# Angle criterion for nonnegative diffusion couplings on triangles and tetrahedra

A dopant solver exchanges atoms between mesh nodes through coupling coefficients. If a coupling is negative, a node can lose dopant to a neighbour of higher concentration, and its own concentration can fall below zero. For linear elements, the sign of each coupling follows from the angles opposite the edge in 2D, and from the dihedral angles at the opposite edges together with the lengths of those edges in 3D.

## 1. Premises and sign convention

The concentration $C$ obeys

$$\frac{\partial C}{\partial t}=\nabla\cdot(D\nabla C),$$

with a constant, isotropic diffusivity $D>0$ and zero flux through the outer boundary. The domain is divided into nondegenerate triangles (2D) or tetrahedra (3D) that meet along whole edges and faces. The function $\varphi_i$ is continuous, linear in each element, equal to 1 at node $i$ and equal to 0 at every other node.

Insert $C=\sum_j C_j\varphi_j$, multiply the equation by $\varphi_i$ and integrate by parts. The boundary term vanishes because the flux is zero there. The stiffness matrix is

$$K_{ij}=\int D\,\nabla\varphi_i\cdot\nabla\varphi_j\,dV .$$

In 2D, $dV$ is an area element, and all quantities are per unit depth. The mass matrix is lumped: $\int\varphi_i\varphi_j\,dV$ is replaced by $m_i\delta_{ij}$ with $m_i=\int\varphi_i\,dV>0$. This gives

$$m_i\frac{dC_i}{dt}=-\sum_j K_{ij}C_j .$$

Since $\sum_j\varphi_j=1$, its gradient is zero and $\sum_jK_{ij}=0$. Hence $K_{ii}=-\sum_{j\ne i}K_{ij}$. Define the coupling $g_{ij}=-K_{ij}$ for $i\neq j$. Then

$$m_i\frac{dC_i}{dt}=\sum_{j\neq i}g_{ij}(C_j-C_i).$$

The right sign is therefore $g_{ij}\ge 0$, or equivalently $K_{ij}\le0$.

## 2. Why the sign decides nonnegativity

A backward Euler step of length $\Delta t>0$ reads

$$m_iC_i^{n+1}=m_iC_i^n+\Delta t\sum_{j\ne i}g_{ij}\left(C_j^{n+1}-C_i^{n+1}\right).$$

Let $M$ be the diagonal matrix of the $m_i$. For any nonzero nodal vector $v$ with interpolant $v_h=\sum_i v_i\varphi_i$,

$$v^T(M+\Delta t\,K)v=\sum_i m_iv_i^2+\Delta t\int D|\nabla v_h|^2dV>0 ,$$

so the step has a unique solution.

**Sufficiency.** Suppose all $g_{ij}\ge0$ and all $C_i^n\ge0$. Let $i$ be a node at which $C^{n+1}$ is smallest. Every difference $C_j^{n+1}-C_i^{n+1}$ is then nonnegative, so $m_iC_i^{n+1}\ge m_iC_i^n\ge0$. The smallest new value is nonnegative, and hence so are all the others.

**Necessity.** Suppose one coupling $g_{ij}$ is negative. Start with $C_j^0=C_0>0$ and zero at all other nodes. Expanding $(M+\Delta t\,K)^{-1}M$ in powers of $\Delta t$ gives

$$C_i^1=\Delta t\,\frac{g_{ij}}{m_i}\,C_0+O(\Delta t^2),$$

which is negative for sufficiently small $\Delta t$.

Thus this scheme preserves nonnegativity for every nonnegative starting profile and every $\Delta t>0$ if and only if all couplings are nonnegative.

## 3. Gradients in one element

Let $h_i$ be the height of node $i$ above the opposite side (2D) or face (3D), and let $\mathbf n_i$ be the outward unit normal of that side or face. The function $\varphi_i$ rises linearly from 0 to 1 over the distance $h_i$, against the direction of $\mathbf n_i$. Therefore

$$\nabla\varphi_i=-\frac{\mathbf n_i}{h_i},\qquad
\nabla\varphi_i\cdot\nabla\varphi_j=\frac{\mathbf n_i\cdot\mathbf n_j}{h_ih_j}.$$

The sides opposite $i$ and $j$ meet at an interior angle $\theta$, with $0<\theta<\pi$. In 2D this is the angle at the third vertex $k$. In 3D it is the dihedral angle at the edge $kl$ formed by the other two vertices, viewed along that edge.

Put the meeting point at the origin of the viewing plane. Let the side opposite $i$ point along $(1,0)$ and the side opposite $j$ along $(\cos\theta,\sin\theta)$. The element lies between them, so

$$\mathbf n_i=(0,-1),\qquad \mathbf n_j=(-\sin\theta,\cos\theta),\qquad \mathbf n_i\cdot\mathbf n_j=-\cos\theta .$$

Let $\rho_i$ and $\rho_j$ be the distances of $i$ and $j$ from vertex $k$ in 2D, or from the line $kl$ in 3D. Then $h_i=\rho_i\sin\theta$ and $h_j=\rho_j\sin\theta$, which gives

$$\nabla\varphi_i\cdot\nabla\varphi_j=-\frac{\cos\theta}{\rho_i\rho_j\sin^2\theta}.$$

The gradients are constant in the element, so the stiffness integral is this product times $D$ and the element's size.

## 4. Two dimensions

The triangle has area $A=\tfrac12\rho_i\rho_j\sin\theta$. Its contribution is

$$K_{ij}^{\text{tri}}=-DA\,\frac{\cos\theta}{\rho_i\rho_j\sin^2\theta}=-\frac D2\cot\theta .$$

An interior edge belongs to two triangles. With opposite angles $\alpha$ and $\beta$,

$$\boxed{K_{ij}=-\frac D2(\cot\alpha+\cot\beta)}$$

The addition theorem for the sine gives

$$\cot\alpha+\cot\beta=\frac{\sin(\alpha+\beta)}{\sin\alpha\,\sin\beta}.$$

Both sines in the denominator are positive, and $0<\alpha+\beta<2\pi$. The numerator is nonnegative exactly when $\alpha+\beta\le\pi$. Hence, for an interior edge,

$$\boxed{g_{ij}\ge0\iff\alpha+\beta\le\pi}$$

One angle may be obtuse if the other compensates. A boundary edge has one opposite angle, so its condition is $\alpha\le\pi/2$.

## 5. Three dimensions

Let $L$ be the length of the opposite edge $kl$. The face $jkl$ has area $\tfrac12L\rho_j$, and node $i$ has height $\rho_i\sin\theta$ above it. The volume is therefore $V=\tfrac16L\rho_i\rho_j\sin\theta$, and

$$K_{ij}^{\text{tet}}=-DV\,\frac{\cos\theta}{\rho_i\rho_j\sin^2\theta}=-\frac D6L\cot\theta .$$

Number the tetrahedra that contain edge $ij$ by $e$. Adding their contributions gives

$$\boxed{K_{ij}=-\frac D6\sum_eL_e\cot\theta_e,\qquad
g_{ij}\ge0\iff\sum_eL_e\cot\theta_e\ge0}$$

Here $L_e$ is the length of the edge opposite $ij$ in tetrahedron $e$, and $\theta_e$ is the dihedral angle at that opposite edge. The same sum applies to boundary edges, taken over the tetrahedra present.

If every $\theta_e\le\pi/2$, every term is nonnegative and the condition holds. This is sufficient, but the example below shows that it is not necessary.

## 6. Phosphorus in a germanium nanowire

### A refined patch

Consider an edge $ij$ of length $s$ along the wire axis. Place its midpoint at the origin, with $x$ radial, $y$ tangential and $z$ axial. Four tetrahedra surround the edge. Their other nodes are

- an inner node at $(-a_1,0,0)$,
- an outer node at $(a_2,0,0)$,
- two tangential nodes at $(0,\pm b,0)$.

Each tetrahedron contains $ij$, one radial node at distance $a$ and one tangential node at distance $b$. Its opposite edge has length $L=\sqrt{a^2+b^2}$ and lies at distance $d=ab/L$ from the origin. Seen along this edge, $i$ and $j$ lie symmetrically at heights $\pm s/2$, so

$$\tan\frac\theta2=\frac{s}{2d},\qquad \cot\theta=\frac ds-\frac{s}{4d}.$$

Multiplication by $L$ gives

$$L\cot\theta=\frac{ab}{s}-\frac s4\left(\frac ab+\frac ba\right).$$

Two tetrahedra have $a=a_1$ and two have $a=a_2$. Add all four terms and use $1/a_1+1/a_2=(a_1+a_2)/(a_1a_2)$:

$$g_{ij}=\frac{D\,s\,b\,(a_1+a_2)}{12}\left(\frac4{s^2}-\frac1{b^2}-\frac1{a_1a_2}\right).$$

The prefactor is positive, so the coupling has the right sign if and only if

$$\frac1{a_1a_2}+\frac1{b^2}\le\frac4{s^2}.$$

Radial refinement reduces $a_2$ and raises the left side. For $b>s/2$, the smallest admissible outer spacing is

$$a_2^*=\frac{1}{a_1\left(4/s^2-1/b^2\right)}.$$

### Numbers

The mesh has $s=$ 4 nm, $b=$ 5 nm and $a_1=$ 6 nm. Refinement towards the wire surface reduces $a_2$ from 1 nm to 0.5 nm. The phosphorus diffusivity is an assumed constant, $D=$ 10⁻¹⁴ cm$^2$/s.

To follow the effect on concentration, treat the four tetrahedra as a closed model patch with zero flux through its outer faces. Node $j$ starts with 10¹⁹ cm$^{-3}$ of phosphorus, and the other five nodes start at zero. One backward Euler step of 0.01 s is taken.

The integral of $\varphi_i$ over a tetrahedron is its volume times the mean of the four vertex values, hence $V/4$. Each tetrahedron here has volume $abs/6$. Summing over the four gives $m_i=sb(a_1+a_2)/12$, so the initial rate at node $i$ is

$$\frac{dC_i}{dt}=D\left(\frac4{s^2}-\frac1{b^2}-\frac1{a_1a_2}\right)C_j .$$

Solving the full six-node system gives:

| Quantity | Before refinement | After refinement |
|---|---:|---:|
| Outer spacing $a_2$ (nm) | 1 | 0.5 |
| Dihedral angle, inner tetrahedra (degrees) | 55.0 | 55.0 |
| Dihedral angle, outer tetrahedra (degrees) | 128 | 152 |
| Coupling $g_{ij}$ (nm$^3$/s) | 0.506 | −1.34 |
| $C_i$ after one step (cm$^{-3}$) | 4.85 × 10¹⁵ | −7.99 × 10¹⁵ |

Before refinement, the outer dihedral angles are already obtuse, yet the coupling is positive because the inner tetrahedra compensate. After refinement, the negative terms prevail and node $i$ acquires a negative phosphorus concentration.

The inner pair of tetrahedra is compared with the outer pair by plotting their contributions to $g_{ij}$, and the sum, against $a_2$, with $s=$ 4 nm, $b=$ 5 nm, $a_1=$ 6 nm and $D=$ 10⁻¹⁴ cm$^2$/s held fixed. The inner contribution is positive and does not change, while the outer one becomes more negative as $a_2$ shrinks. The two cancel at $a_2^*$, where the sum crosses zero.

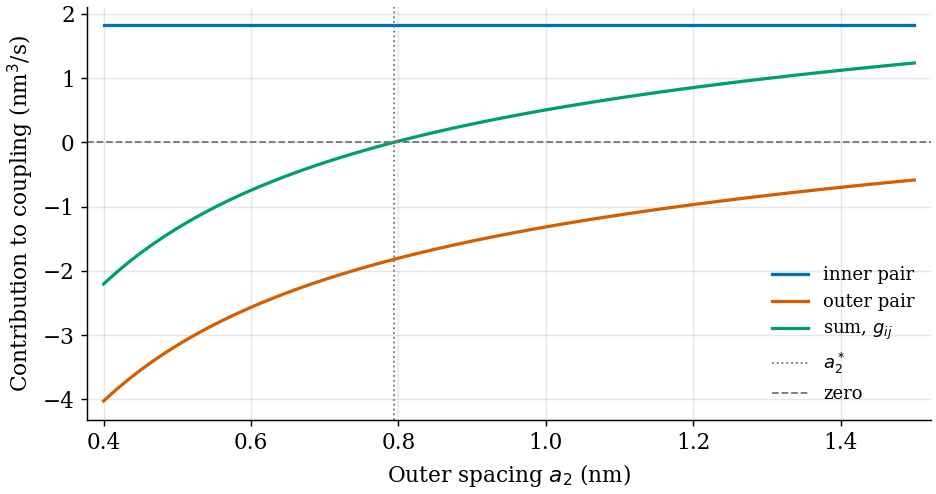

The sign changes at $a_2^*=$ 0.794 nm. If the refined outer spacing is kept, the criterion limits the axial edge to

$$s\le\frac{2}{\sqrt{1/(a_1a_2)+1/b^2}},$$

which is 3.27 nm for this ring of nodes. Shortening the axial edge to this length or less restores a nonnegative coupling between $i$ and $j$. The sign and both spacing limits are independent of the assumed $D$; the coupling's magnitude and the concentrations in the table depend on it.